Dear colleague,

Here is a worked problem on how far apart your well taps can stand before a particle track turns on the parasitic bipolar under a row of bulk n-channel FinFETs.

**Problem.** Model the sub-fin p-well as a uniform strip, grounded by ideal taps at $x=0$ and $x=L$, with $L$ = 4 µm. Assume a width $w$ = 100 nm, a depth $d$ = 400 nm, a hole density $p$ = 2 × 10¹⁸ cm⁻³ and a hole mobility $\mu$ = 100 cm²/(V s), both unchanged by the track. Grounded n⁺ sources line the whole row. Source, well and positively biased drain form the emitter, base and collector of an npn transistor, which turns on at an assumed well shift $V_\text{on}$ = 0.7 V.

A track at $x_0$ leaves $N$ = 10000 electron–hole pairs. A drain collects the electrons, and the holes enter the well at $x_0$ as a constant current for an assumed time $t_p$ = 10 ps. Treat the strip as one-dimensional and purely resistive, with no other junction current before turn-on.

Find (a) the smallest current that causes turn-on, (b) the positions at which this track causes it, and (c) the tap spacings that prevent it.

**Solution.** With $e$ the elementary charge, the resistivity is $\rho=1/(ep\mu)$ = 0.0312 Ω cm. The resistance per length and the injected current are

$R=\rho/(wd)$ = 7.80 kΩ/µm,

$I=eN/t_p$ = 1.60 fC / 10 ps = 160 µA.

(a) Let $V(x)$ be the well's shift relative to the taps, and $V_0=V(x_0)$. A positive shift forward-biases the source–well junction. The holes leave through the resistances $Rx_0$ and $R(L-x_0)$, so Kirchhoff's current law gives

$$I=\frac{V_0}{Rx_0}+\frac{V_0}{R(L-x_0)},\qquad\text{hence}\qquad V_0=IR\,\frac{x_0(L-x_0)}{L}.$$

On each side the current is constant, so $V$ falls linearly to zero at the tap. The shift therefore peaks at the track, and turn-on requires $V_0$ to reach $V_\text{on}$. Completing the square,

$$V_0=\frac{IRL}{4}\left[1-\left(\frac{2x_0}{L}-1\right)^2\right].$$

The worst position is midway, where the two halves in parallel present $RL/4$. The smallest turn-on current is

$$I_\text{min}=\frac{4V_\text{on}}{RL}.$$

For our model,

$I_\text{min}$ = 4 × 0.7 V / (7.80 kΩ/µm × 4 µm) = 89.7 µA,

which over the pulse carries a charge $I_\text{min}t_p$ = 0.897 fC. Your track exceeds this threshold.

(b) Setting $V_0=V_\text{on}$ in the completed square gives the edges of the vulnerable stretch:

$$x_\pm=\frac{L}{2}\left(1\pm\sqrt{1-\frac{I_\text{min}}{I}}\right).$$

With $I_\text{min}/I$ = 0.560, turn-on occurs for tracks between $x_-$ = 0.673 µm and $x_+$ = 3.33 µm. This stretch is a fraction $\sqrt{1-I_\text{min}/I}$ = 0.663 of the row.

(c) No position causes turn-on if the midway shift $IRL/4$ stays below $V_\text{on}$, that is, if

$L<L_\text{max}=4V_\text{on}/(RI)$ = 4 × 0.7 V / (7.80 kΩ/µm × 160 µA) = 2.24 µm.

If you add one ideal tap at the centre, the spacing becomes 2 µm, which meets this condition. The threshold current doubles to 179 µA, and the largest shift this track can produce in the model is 0.625 V, below $V_\text{on}$.

How does the vulnerable stretch close as the taps move together? The plot shows $V_0$ against the track's fractional position $x_0/L$ between neighbouring taps for three spacings, with $I$ = 160 µA and $R$ = 7.80 kΩ/µm held fixed. At $L$ = 4 µm the parabola lies above $V_\text{on}$ over a fraction 0.663 of the row, at $L_\text{max}$ = 2.24 µm it just touches $V_\text{on}$ midway, and at 2 µm it stays below for every track position.

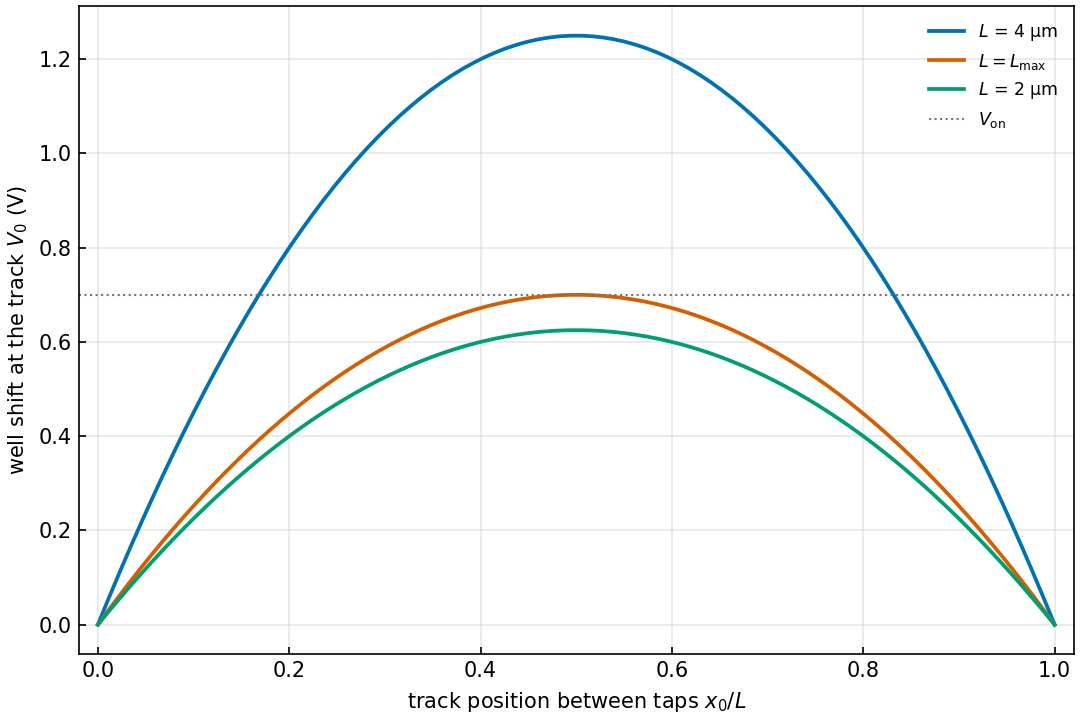

